\section*{Worked problem: circular transfer-length structure, Ti/Au on $\beta$-Ga$_2$O$_3$}

\subsection*{Statement}

A thin conducting layer of $\beta$-Ga$_2$O$_3$ on an insulating substrate carries Ti/Au contacts. Each test structure has a metal disc of radius $r_1$, a bare ring gap of width $d$, and an outer metal that starts at $r_2=r_1+d$ and extends far. A current $i_0$ is driven from the disc to the outer metal. The voltage $U$ between the two metals is read with separate probes that draw no current, and $R=U/i_0$.

Data: $r_1=25\,\mu\mathrm{m}$, $i_0=1\,\mathrm{mA}$, and two made-up readings.

\begin{center}
\begin{tabular}{cccc}
structure & $d$ ($\mu$m) & $r_2$ ($\mu$m) & $R$ ($\Omega$) \\
\hline
$a$ & $5$ & $30$ & $40.8$ \\
$b$ & $25$ & $50$ & $68.9$
\end{tabular}
\end{center}

Assumed model:
\begin{enumerate}
\item The layer is an ohmic sheet, isotropic in its plane, with a potential $V(r)$ that does not depend on depth. Its sheet resistance, in $\Omega$ (per square), is $R_s$ in the gap and $R_{sk}$ under both metals.
\item The interface is linear. The current density from a metal at potential $V_m$ into the layer is $j=(V_m-V)/\rho_c$, with one specific contact resistance $\rho_c$, in $\Omega\,\mathrm{cm}^2$, for both contacts and both directions.
\item Each metal is an equipotential.
\item The current is steady, and none flows in the substrate.
\item The ratio $\eta=R_{sk}/R_s$ is 1, except in part (f).
\end{enumerate}
All results belong to this model and these readings; they are not material data for Ti/Au or $\beta$-Ga$_2$O$_3$.

Tasks:
\begin{itemize}
\item[(a)] Derive $R$ for an outer metal of infinite extent.
\item[(b)] Find the transfer length $L_T$, $R_s$ and $\rho_c$.
\item[(c)] For structure $a$, find how $U$ divides and where the current leaves the disc.
\item[(d)] Repeat (b) with the large-radius form of $R$ and with a straight line in $d$.
\item[(e)] Find the width of outer metal for which $R$ of structure $a$ exceeds its infinite-extent value by $0.1\,\%$.
\item[(f)] Repeat (b) with an assumed $\eta=0.5$. For both values of $\eta$, predict $R$ at a gap of $15\,\mu\mathrm{m}$.
\end{itemize}

\subsection*{(a) Derivation}

Conventions: the disc is at potential $U$ and the outer metal at 0. Let $i(r)$ be the total current in the layer through the circle of radius $r$, positive outward. Both $V$ and $i$ are continuous at $r_1$ and $r_2$.

Under a metal, a ring of width $dr$ has the radial resistance $R_{sk}\,dr/(2\pi r)$ and receives the current $2\pi r j\,dr$ through the interface. With $u=V-V_m$, Ohm's law and charge conservation give
\begin{equation}\label{eq:line}
i=-\frac{2\pi r}{R_{sk}}\frac{du}{dr},\qquad
\frac{di}{dr}=2\pi r j=-\frac{2\pi r}{\rho_c}\,u .
\end{equation}
Eliminate $i$:
\begin{equation}\label{eq:ode}
\frac{d^2u}{dr^2}+\frac1r\frac{du}{dr}-\frac{u}{L_T^2}=0,\qquad
L_T=\sqrt{\frac{\rho_c}{R_{sk}}} .
\end{equation}
Units: $\Omega\,\mathrm{cm}^2/\Omega=\mathrm{cm}^2$, so $L_T$ is a length. In $x=r/L_T$ this is the modified Bessel equation of order zero, with solutions $I_0(x)$ and $K_0(x)$. Their derivatives follow from
\begin{equation}\label{eq:rules}
I_0'=I_1,\quad K_0'=-K_1,\quad (xI_1)'=xI_0,\quad (xK_1)'=-xK_0 .
\end{equation}
Write $x_1=r_1/L_T$ and $x_2=r_2/L_T$.

\paragraph{Disc, $r<r_1$.} The potential is finite at the centre, where $K_0$ diverges, so $u=A\,I_0(x)$. The whole current has entered the layer at the rim: $i(r_1)=i_0$. This fixes $A$ through \eqref{eq:line}:
\begin{equation}\label{eq:disc}
u=-\frac{i_0R_{sk}L_T}{2\pi r_1}\frac{I_0(x)}{I_1(x_1)},\qquad
i(r)=i_0\,\frac{r\,I_1(x)}{r_1I_1(x_1)} .
\end{equation}
The drop across the interface at the rim is $U-V(r_1)=-u(r_1)=i_0R_{\mathrm{disc}}$, with
\begin{equation}\label{eq:Rdisc}
R_{\mathrm{disc}}=\frac{R_{sk}}{2\pi}\,f(x_1),\qquad f(x)=\frac{I_0(x)}{x\,I_1(x)} .
\end{equation}

\paragraph{Gap, $r_1<r<r_2$.} No current crosses the surface, so $i=i_0$. The rings add in series:
\begin{equation}\label{eq:Rgap}
R_{\mathrm{gap}}=\frac{V(r_1)-V(r_2)}{i_0}
=\int_{r_1}^{r_2}\frac{R_s\,dr}{2\pi r}=\frac{R_s}{2\pi}\ln\frac{r_2}{r_1} .
\end{equation}

\paragraph{Outer metal, $r>r_2$.} The potential is finite at infinity, where $I_0$ diverges, so $u=B\,K_0(x)$. The condition $i(r_2)=i_0$ gives
\begin{equation}\label{eq:outer}
u=\frac{i_0R_{sk}L_T}{2\pi r_2}\frac{K_0(x)}{K_1(x_2)},\qquad
i(r)=i_0\,\frac{r\,K_1(x)}{r_2K_1(x_2)} .
\end{equation}
Here $u>0$ and $j<0$: the current returns to the metal. The drop at the edge is $V(r_2)=i_0R_{\mathrm{out}}$, with
\begin{equation}\label{eq:Rout}
R_{\mathrm{out}}=\frac{R_{sk}}{2\pi}\,g(x_2),\qquad g(x)=\frac{K_0(x)}{x\,K_1(x)} .
\end{equation}

\paragraph{Sum.} The three drops add to $U$. Under premises 1 to 4,
\begin{equation}\label{eq:general}
R=\frac{R_s}{2\pi}\left[\ln\frac{r_2}{r_1}+\eta\,f(x_1)+\eta\,g(x_2)\right].
\end{equation}
With $\eta=1$,
\begin{equation}\label{eq:R}
\boxed{R=\frac{R_s}{2\pi}\left[\ln\frac{r_2}{r_1}
+\frac{L_T}{r_1}\frac{I_0(r_1/L_T)}{I_1(r_1/L_T)}
+\frac{L_T}{r_2}\frac{K_0(r_2/L_T)}{K_1(r_2/L_T)}\right]}
\end{equation}
for any ratio of $L_T$ to the radii.

\subsection*{(b) Extraction}

Call the dimensionless bracket in \eqref{eq:R} $G_a$ or $G_b$ for the two structures. The factor $R_s$ cancels in the ratio of the readings, leaving one equation for $L_T$:
\begin{equation}\label{eq:ratio}
Q(L_T)\equiv\frac{G_b}{G_a}=q,\qquad
q=\frac{R_b}{R_a}=1.689 .
\end{equation}

\paragraph{Uniqueness.} From \eqref{eq:rules},
\begin{equation}\label{eq:slopes}
f'(x)=\frac1x\left[1-\frac{I_0^2}{I_1^2}\right],\qquad
g'(x)=\frac1x\left[\frac{K_0^2}{K_1^2}-1\right].
\end{equation}
Use the standard properties for $x>0$: $I_1<I_0$, $K_0<K_1$, and $K_0/K_1$ increases with $x$. Then $f$ and $g$ fall with $x$, so $G_a$ rises with $L_T$. Integrating $g'$ between the two outer radii gives
\begin{equation}\label{eq:diff}
G_b-G_a=\int_{r_{2a}}^{r_{2b}}\left[\frac{K_0(r/L_T)}{K_1(r/L_T)}\right]^2\frac{dr}{r},
\end{equation}
which is positive and falls with $L_T$. Hence $Q=1+(G_b-G_a)/G_a$ falls strictly, and \eqref{eq:ratio} has at most one root.

\paragraph{Numbers.} The values $Q(r_1/10)=2.30$ and $Q(r_1/2)=1.31$ bracket $q$. Numerical solution between them gives
\begin{equation}
L_T=6.01\,\mu\mathrm{m},\qquad x_1=4.16 .
\end{equation}
The terms of the bracket at this root:
\begin{center}
\begin{tabular}{cccccc}
structure & $x_2$ & $\ln(r_2/r_1)$ & $f(x_1)$ & $g(x_2)$ & $G$ \\
\hline
$a$ & $5.00$ & $0.1823$ & $0.2763$ & $0.1827$ & $0.6412$ \\
$b$ & $8.33$ & $0.6931$ & $0.2763$ & $0.1135$ & $1.0829$
\end{tabular}
\end{center}
Reading $a$ sets the scale, and \eqref{eq:ode} gives $\rho_c$:
\begin{equation}
R_s=\frac{2\pi R_a}{G_a}=2\pi\,(40.8\,\Omega)/0.6412=400\,\Omega ,
\end{equation}
\begin{equation}
\rho_c=R_sL_T^2=(400\,\Omega)(6.01\,\mu\mathrm{m})^2
=1.44 \times 10^{-4}\,\Omega\,\mathrm{cm}^2 .
\end{equation}
Check: $R_sG_b/2\pi=68.9\,\Omega$, which is reading $b$.

\subsection*{(c) Voltage division and current crowding}

At $i_0=1\,\mathrm{mA}$, structure $a$ has $U=40.8\,\mathrm{mV}$. By \eqref{eq:Rdisc}, \eqref{eq:Rgap} and \eqref{eq:Rout}, the disc contact takes $17.6\,\mathrm{mV}$, the gap $11.6\,\mathrm{mV}$ and the outer contact $11.6\,\mathrm{mV}$. The two contacts together take $71.6\,\%$ of $U$.

Under the disc, $j=-u/\rho_c$ with \eqref{eq:disc} and $\rho_c=R_{sk}L_T^2$ gives
\begin{equation}\label{eq:j}
j(r)=\frac{i_0}{2\pi r_1L_T}\frac{I_0(r/L_T)}{I_1(x_1)} .
\end{equation}
The density rises from $9.37\,\mathrm{A/cm^2}$ at the centre to $122\,\mathrm{A/cm^2}$ at the rim. Its mean over the disc is $\bar\jmath=i_0/(\pi r_1^2)=50.9\,\mathrm{A/cm^2}$. Since $i_0R_{\mathrm{disc}}=\rho_c\,j(r_1)$,
\begin{equation}
\frac{R_{\mathrm{disc}}}{\rho_c/(\pi r_1^2)}=\frac{j(r_1)}{\bar\jmath}
=\frac{x_1I_0(x_1)}{2I_1(x_1)}=2.39 .
\end{equation}
For $x_1\to0$, $I_0\to1$ and $I_1\to x_1/2$, so this ratio tends to 1: a disc much smaller than $L_T$ injects uniformly and has the resistance $\rho_c/(\pi r_1^2)$.

Setting $i(r)=i_0/2$ in \eqref{eq:disc} gives $r=21.4\,\mu\mathrm{m}$. Half of the current thus leaves the disc within $3.6\,\mu\mathrm{m}$ of its rim.

\subsection*{(d) Two limiting forms}

\paragraph{Large radii, $r_1\gg L_T$.} The asymptotic series of the Bessel functions give
\begin{equation}
\frac{I_0}{I_1}=1+\frac{1}{2x}+O(x^{-2}),\qquad
\frac{K_0}{K_1}=1-\frac{1}{2x}+O(x^{-2}) .
\end{equation}
Keep the leading 1 in each ratio:
\begin{equation}\label{eq:large}
R\simeq\frac{R_s}{2\pi}\,(\ell+L_Ts),\qquad
\ell=\ln\frac{r_2}{r_1},\quad s=\frac1{r_1}+\frac1{r_2} .
\end{equation}
The first term dropped from $\ell+L_Ts$ is $\tfrac12L_T^2(r_1^{-2}-r_2^{-2})$. In this limit each contact contributes $R_sL_T$ divided by its edge length; part (b) gives $R_sL_T=2.40\,\Omega\,\mathrm{mm}$. Equation \eqref{eq:ratio} becomes linear in $L_T$:
\begin{equation}
L_T=\frac{\ell_b-q\,\ell_a}{q\,s_a-s_b},\qquad
R_s=\frac{2\pi R_a}{\ell_a+L_Ts_a} .
\end{equation}

\paragraph{Straight line, also $d\ll r_1$.} Now $\ell\simeq d/r_1$ and $s\simeq2/r_1$, so
\begin{equation}\label{eq:straight}
R\simeq\frac{R_s}{2\pi r_1}\,(d+2L_T) .
\end{equation}
The line through the two readings has the slope $m=1.405\,\Omega/\mu\mathrm{m}$. It gives $R_s=2\pi r_1m$ and $L_T=(R_a/m-d_a)/2$.

\begin{center}
\begin{tabular}{lccc}
formula & $R_s$ ($\Omega$) & $L_T$ ($\mu$m) & $\rho_c$ ($\Omega\,\mathrm{cm}^2$) \\
\hline
Bessel form \eqref{eq:R} & $400$ & $6.01$ & $1.44 \times 10^{-4}$ \\
large radii \eqref{eq:large} & $410$ & $6.03$ & $1.49 \times 10^{-4}$ \\
straight line \eqref{eq:straight} & $221$ & $12.0$ & $3.19 \times 10^{-4}$
\end{tabular}
\end{center}

The large-radius form overestimates $R_s$ by $2.6\,\%$ and $\rho_c$ by $3.6\,\%$. The straight line overestimates $\rho_c$ by a factor of $2.2$; structure $b$, with $d/r_1=1.0$, violates its premise. The sign of its error in $R_s$ follows from \eqref{eq:R} and \eqref{eq:slopes}. At fixed $r_1$,
\begin{equation}
\frac{\partial R}{\partial r_2}=\frac{R_s}{2\pi r_2}\left[\frac{K_0(x_2)}{K_1(x_2)}\right]^2<\frac{R_s}{2\pi r_1} ,
\end{equation}
so within the model the straight line underestimates $R_s$ for any pair of gaps.

\subsection*{(e) Outer metal of finite width}

Let the outer metal and the layer end at $r_3$, so that $i(r_3)=0$. With $x_3=r_3/L_T$, the solution of \eqref{eq:ode} that has zero slope there is
\begin{equation}
u\propto K_0(x)+\kappa I_0(x),\qquad \kappa=\frac{K_1(x_3)}{I_1(x_3)} .
\end{equation}
The resistance of the outer contact, $u(r_2)/i(r_2)$, becomes
\begin{equation}
R_{\mathrm{out}}(r_3)=\frac{R_{sk}}{2\pi x_2}\,
\frac{K_0(x_2)+\kappa I_0(x_2)}{K_1(x_2)-\kappa I_1(x_2)} .
\end{equation}
Subtract \eqref{eq:Rout} and use the Wronskian relation $I_0K_1+I_1K_0=1/x$:
\begin{equation}\label{eq:excess}
\Delta R=\frac{R_{sk}}{2\pi x_2^2}\,
\frac{\kappa}{K_1(x_2)\,[K_1(x_2)-\kappa I_1(x_2)]} .
\end{equation}
Because $K_1$ falls and $I_1$ rises with $x$, $\kappa$ falls as $r_3$ grows and the square bracket is positive for $r_3>r_2$. Thus $\Delta R$ is positive and falls steadily to zero.

For structure $a$ the allowed excess is $\Delta R=0.0408\,\Omega$. Solving \eqref{eq:excess} with the parameters of (b) gives
\begin{equation}
r_3-r_2=3.20\,L_T=19.2\,\mu\mathrm{m} .
\end{equation}
Any wider outer metal meets the tolerance.

\subsection*{(f) Different sheet resistance under the metal}

For large radii, \eqref{eq:general} reduces to
\begin{equation}
R\simeq\frac{1}{2\pi}\left(R_s\,\ell+\sqrt{R_{sk}\,\rho_c}\;s\right).
\end{equation}
To this order, readings at any number of gaps fix $R_s$ and the product $R_{sk}\rho_c$, and the extracted $\rho_c$ scales as $1/\eta$.

Keep the Bessel functions and solve \eqref{eq:ratio} with the bracket of \eqref{eq:general} at $\eta=0.5$. This gives $L_T=11.4\,\mu\mathrm{m}$, $R_s=390\,\Omega$ and
\begin{equation}
\rho_c=\eta R_sL_T^2=2.53 \times 10^{-4}\,\Omega\,\mathrm{cm}^2 ,
\end{equation}
which is $1.75$ times the value of (b). Both parameter sets reproduce both readings.

At $d=15\,\mu\mathrm{m}$, \eqref{eq:general} predicts $R=56.39\,\Omega$ for $\eta=1$ and $R=56.45\,\Omega$ for $\eta=0.5$. A third structure with this gap would have to resolve $0.11\,\%$ of $R$ to tell the two sets apart. The result $\rho_c=1.44 \times 10^{-4}\,\Omega\,\mathrm{cm}^2$ of (b) therefore rests on the premise $R_{sk}=R_s$ as well as on the two readings.

The resistance $R$ is plotted against the gap width $d$ at $r_1=25\,\mu\mathrm{m}$, from \eqref{eq:general} with the parameter sets for $\eta=1$ and $\eta=0.5$, and from the straight line \eqref{eq:straight}. All three pass through both readings, but the two Bessel curves bend away from the line and nearly coincide over the whole range, although their values of $\rho_c$ differ by a factor of 1.75. A third gap would therefore expose the error of the straight line much more readily than it would fix $\eta$.

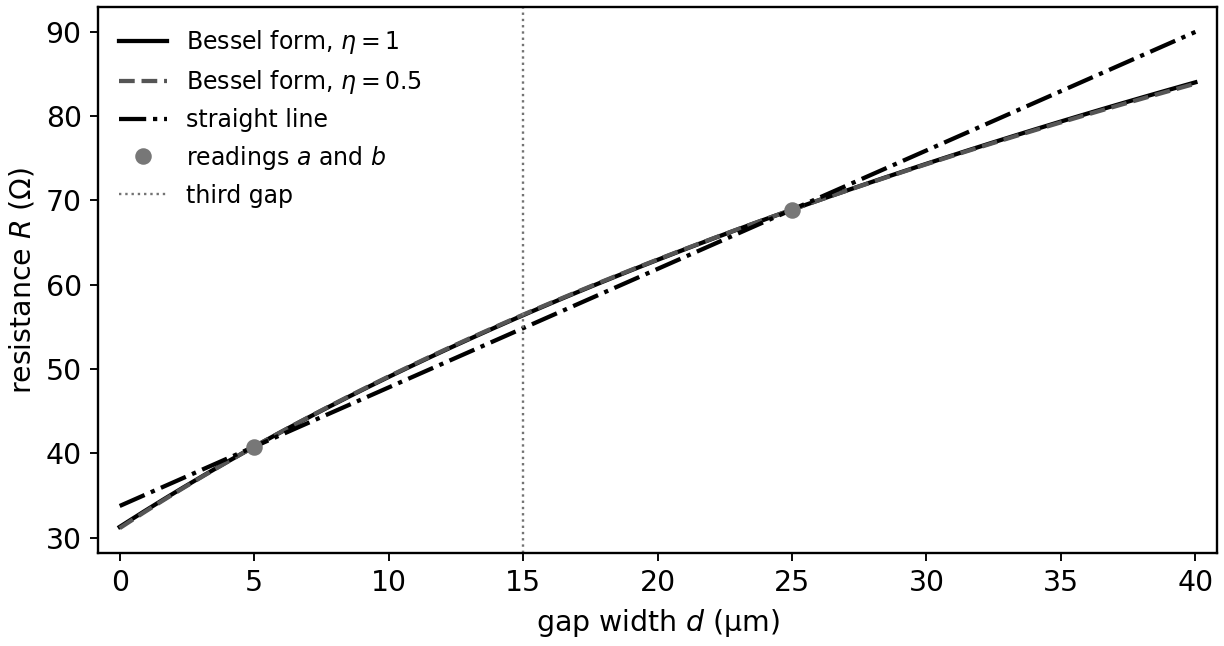

